# Division of growth between precursor and gas-phase intermediate

A gallium precursor can reach a GaAs film by two routes. It can deposit directly, or it can first convert in the gas to an intermediate that then deposits. For a stirred reactor, two steady mass balances give the ratio of the two contributions to growth.

## Premises and conventions

The precursor A is trimethylgallium, Ga(CH₃)₃. The intermediate I is monomethylgallium, GaCH₃. The model lumps the gas-phase conversion into one irreversible step:

$$\mathrm{Ga(CH_3)_3 \rightarrow GaCH_3 + 2\,CH_3}$$

The derivation rests on these premises:

1. **Stirred gas.** The concentrations $c_A$ and $c_I$, in moles per volume, are uniform throughout the reactor volume $V$. The exhaust gas has the same concentrations.
2. **Steady operation.** Temperature, pressure and flows are constant, and the amounts of A and I in the reactor do not change with time.
3. **Feed.** A enters at the molar rate $F$. No I enters.
4. **Exhaust.** Gas leaves at the volumetric rate $Q$, measured at reactor temperature and pressure.
5. **Gas reaction.** A converts to I at the rate $k_g c_A$ per unit volume, so $k_g$ has the unit 1/s. I has no further gas-phase reaction.
6. **Surface reactions.** Both species deposit on the same area $S$. Their molar fluxes into the film are $k_A c_A$ and $k_I c_I$, so $k_A$ and $k_I$ are velocities. The arsenic supply is held fixed, and its influence is contained in these two constants.
7. **Equal film yield.** Each deposited molecule of A or I contributes one gallium atom and thereby one formula unit of GaAs.

All rate constants, as well as $F$, $Q$, $V$ and $S$, are positive.

## Step 1: balance of the precursor

A enters with the feed. It leaves with the exhaust, by deposition and by conversion in the gas. At steady state the supply equals the sum of the losses:

$$F = Q c_A + k_A S c_A + k_g V c_A$$

Each term is a molar rate. Solving for the concentration gives

$$c_A = \frac{F}{Q + k_A S + k_g V}$$

The three terms in the denominator are the volumetric equivalents of the three loss routes. The fraction of A that takes any one route is the corresponding term divided by their sum.

## Step 2: balance of the intermediate

One molecule of A produces one molecule of I. The production rate of I in the whole reactor is therefore $k_g V c_A$. I leaves by exhaust and deposition:

$$k_g V c_A = Q c_I + k_I S c_I$$

Hence

$$\frac{c_I}{c_A} = \frac{k_g V}{Q + k_I S}$$

The feed rate $F$ has dropped out, because both concentrations are proportional to it.

## Step 3: ratio of the growth contributions

Let $v_m$ be the volume of film per mole of GaAs. By the premise of equal film yield, the contributions to the thickness growth rate are

$$G_A = v_m k_A c_A, \qquad G_I = v_m k_I c_I$$

The factor $v_m$ cancels in their ratio $\rho$:

$$\rho = \frac{G_I}{G_A} = \frac{k_I}{k_A}\,\frac{c_I}{c_A}$$

Inserting the concentration ratio from Step 2 gives the result:

$$\boxed{\rho = \frac{k_g V\,k_I}{k_A\,(Q + k_I S)}}$$

The numerator and the denominator both have the dimension of velocity times volumetric flow, so $\rho$ is a pure number. The share of the total growth that arrives through I is

$$\frac{G_I}{G_A + G_I} = \frac{\rho}{1+\rho}$$

## Step 4: the two factors and the limits

Multiplying the numerator and the denominator by $S$ separates the result into two factors:

$$\rho = \frac{k_g V}{k_A S}\;P_I, \qquad P_I = \frac{k_I S}{Q + k_I S}$$

The first factor compares the two reactive routes open to A, conversion in the gas and deposition. The second factor is the fraction of I that deposits before it reaches the exhaust, as the balance in Step 2 shows.

**I is consumed before exhaust.** Let $Q/(k_I S)$ tend to zero while $k_g$, $V$, $k_A$ and $S$ stay fixed. Then $P_I$ tends to 1, and

$$\rho \to \rho_\infty = \frac{k_g V}{k_A S}$$

The constant $k_I$ disappears because every molecule of I then ends in the film, however fast it deposits. For a chamber of uniform height $h$ above the deposition area, $V = Sh$ and the limit becomes $k_g h/k_A$. At fixed rate constants, doubling the height then doubles the ratio.

**I is mostly exhausted.** Let $Q/(k_I S)$ tend to infinity. The term $k_I S$ drops out of the sum $Q + k_I S$, and the leading form is

$$\rho \simeq \frac{k_I}{k_A}\,\frac{k_g V}{Q}$$

Here $V/Q$ is the residence time of the gas. In this limit the ratio is proportional to the residence time.

**Distance from the first limit.** For any positive flow, the relative shortfall is

$$1 - \frac{\rho}{\rho_\infty} = 1 - P_I = \frac{Q}{Q + k_I S}$$

It equals the fraction of I lost to the exhaust. To keep the shortfall at or below a chosen value $\varepsilon$, with $0<\varepsilon<1$, the flow must satisfy

$$Q \le \frac{\varepsilon}{1-\varepsilon}\,k_I S$$

This follows by multiplying $Q/(Q+k_I S) \le \varepsilon$ by the positive denominator and collecting the terms in $Q$.

## Step 5: the gallium budget

The growth ratio describes how the deposited gallium is divided. The total amount deposited needs both concentrations. Write $D = Q + k_A S + k_g V$. Dividing each molar loss rate by the feed $F$ gives four fractions:

| Fate of the gallium | Fraction of the feed |
|---|---|
| Deposited as A | $k_A S/D$ |
| Deposited through I | $k_g V P_I/D$ |
| Exhausted as A | $Q/D$ |
| Exhausted as I | $k_g V(1-P_I)/D$ |

The second and fourth entries add to $k_g V/D$, so all four add to 1. The second entry divided by the first returns $\rho$.

The deposited fraction is the sum of the first two entries:

$$Y = \frac{k_A S + k_g V P_I}{Q + k_A S + k_g V}$$

To see how gas-phase conversion changes total growth, set $g = k_g V$ and differentiate at fixed $Q$, $S$, $k_A$ and $k_I$. The quotient rule gives

$$\frac{\partial Y}{\partial g} = \frac{P_I(Q+k_A S)-k_A S}{D^2}$$

Inserting $P_I$ and cancelling the common term $k_A k_I S^2$ in the numerator leaves

$$\frac{\partial Y}{\partial g} = \frac{Q S\,(k_I-k_A)}{(Q+k_I S)\,D^2}$$

Faster conversion therefore raises total growth if $k_I>k_A$ and lowers it if $k_I<k_A$. The ratio $\rho$ rises with $k_g$ in both cases. A larger share from I therefore does not by itself imply a thicker film.

## Step 6: check by following one charge

The same division follows from the fate of a single charge of precursor. Suppose $N_0$ moles of A are in the reactor at time $t=0$, with no I present and no further feed of A. The carrier gas keeps the exhaust flow at $Q$. The amounts $N_A$ and $N_I$ then obey

$$\frac{dN_A}{dt}=-aN_A, \qquad \frac{dN_I}{dt}=k_gN_A-bN_I$$

with

$$a=\frac{Q+k_A S}{V}+k_g, \qquad b=\frac{Q+k_I S}{V}$$

The first equation gives $N_A=N_0e^{-at}$. For $a\ne b$, the solution of the second equation that starts from zero is

$$N_I = N_0k_g\,\frac{e^{-at}-e^{-bt}}{b-a}$$

Integration over all times gives

$$\int_0^\infty N_A\,dt=\frac{N_0}{a}, \qquad \int_0^\infty N_I\,dt=\frac{N_0k_g}{ab}$$

For $a=b$, the solution is $N_I=N_0k_gt\,e^{-at}$. Its integral is $N_0k_g/a^2$, which agrees with the same formula.

The deposited amounts are these integrals multiplied by $k_A S/V$ and $k_I S/V$. Their ratio is

$$\frac{k_I}{k_A}\,\frac{k_g}{b}=\frac{k_gV\,k_I}{k_A(Q+k_I S)}=\rho$$

This confirms the steady-state result without using the steady balances.

## Numerical illustration: trimethylgallium and monomethylgallium

Consider a model GaAs reactor at 900 K and 10000 Pa. The total molar flow leaving it is $\dot n$ = 0.005 mol/s. The gas volume is 2000 cm³ and the deposition area is 400 cm².

The rate constants are assumed parameters of the model:

- direct deposition of trimethylgallium: $k_A$ = 5 cm/s
- deposition of monomethylgallium: $k_I$ = 20 cm/s
- gas-phase conversion: $k_g$ = 5 s⁻¹

**Flow at reactor conditions.** With the gas taken as ideal and $R$ the molar gas constant,

$$Q=\frac{\dot n RT}{p}$$

This gives $Q$ = 3740 cm³/s. The other volumetric equivalents are $k_A S$ = 2000 cm³/s, $k_I S$ = 8000 cm³/s and $k_g V$ = 10000 cm³/s.

**Growth ratio.** The fraction of monomethylgallium that deposits is $P_I$ = 0.681. The limit for complete consumption is $\rho_\infty$ = 5. Their product is the growth ratio:

$\rho$ = 3.41

Monomethylgallium thus carries a fraction 0.773 of the growth in this model. Using the limit in place of the full formula would overstate the ratio by the factor $1/P_I$ = 1.47.

Step 4 is illustrated by plotting $\rho$ and its two limiting forms against the exhaust flow $Q$, with $k_A$ = 5 cm/s, $k_I$ = 20 cm/s, $k_g$ = 5 s⁻¹, $V$ = 2000 cm³ and $S$ = 400 cm² held fixed. The full result falls away from $\rho_\infty$ as the flow rises and approaches the form for mostly exhausted I. The two limiting forms cross at $Q = k_I S$ = 8000 cm³/s, where the full result is half of either; the model reactor lies below this flow, in the transition between the limits.

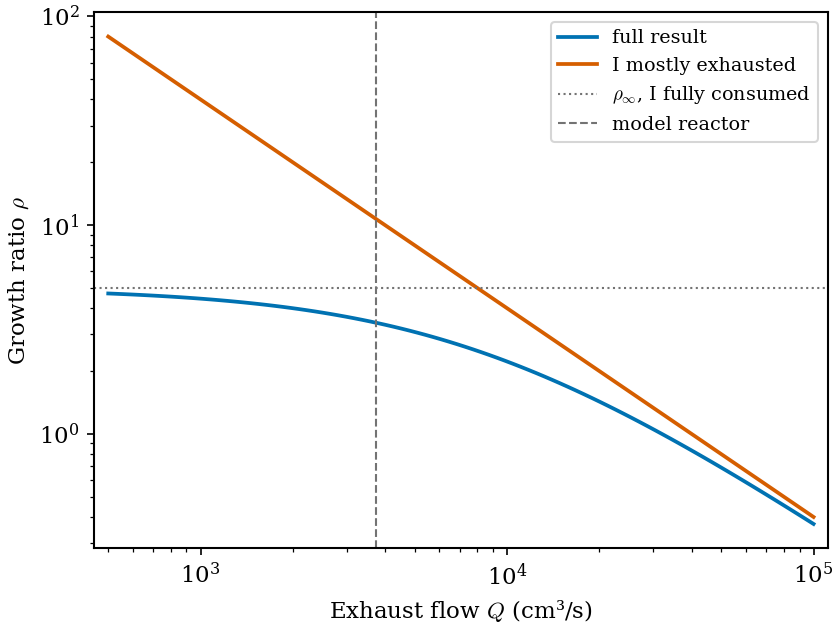

**Gallium budget.** The four fractions of the feed are:

| Fate of the gallium | Fraction of the feed |
|---|---|
| Deposited as trimethylgallium | 0.127 |
| Deposited through monomethylgallium | 0.433 |
| Exhausted as trimethylgallium | 0.238 |
| Exhausted as monomethylgallium | 0.202 |

The deposited fraction is 0.560. With $k_g=0$ and the other parameters unchanged, it would be 0.348. Conversion raises total growth here, in accordance with $k_I>k_A$.

**Flow needed to approach the limit.** For a relative shortfall of at most $\varepsilon$ = 0.05, the exhaust flow must not exceed 421 cm³/s. At the same temperature and pressure, this corresponds to a total molar flow of 5.63 × 10⁻⁴ mol/s. With the rate constants unchanged, the growth ratio at that flow is 4.75.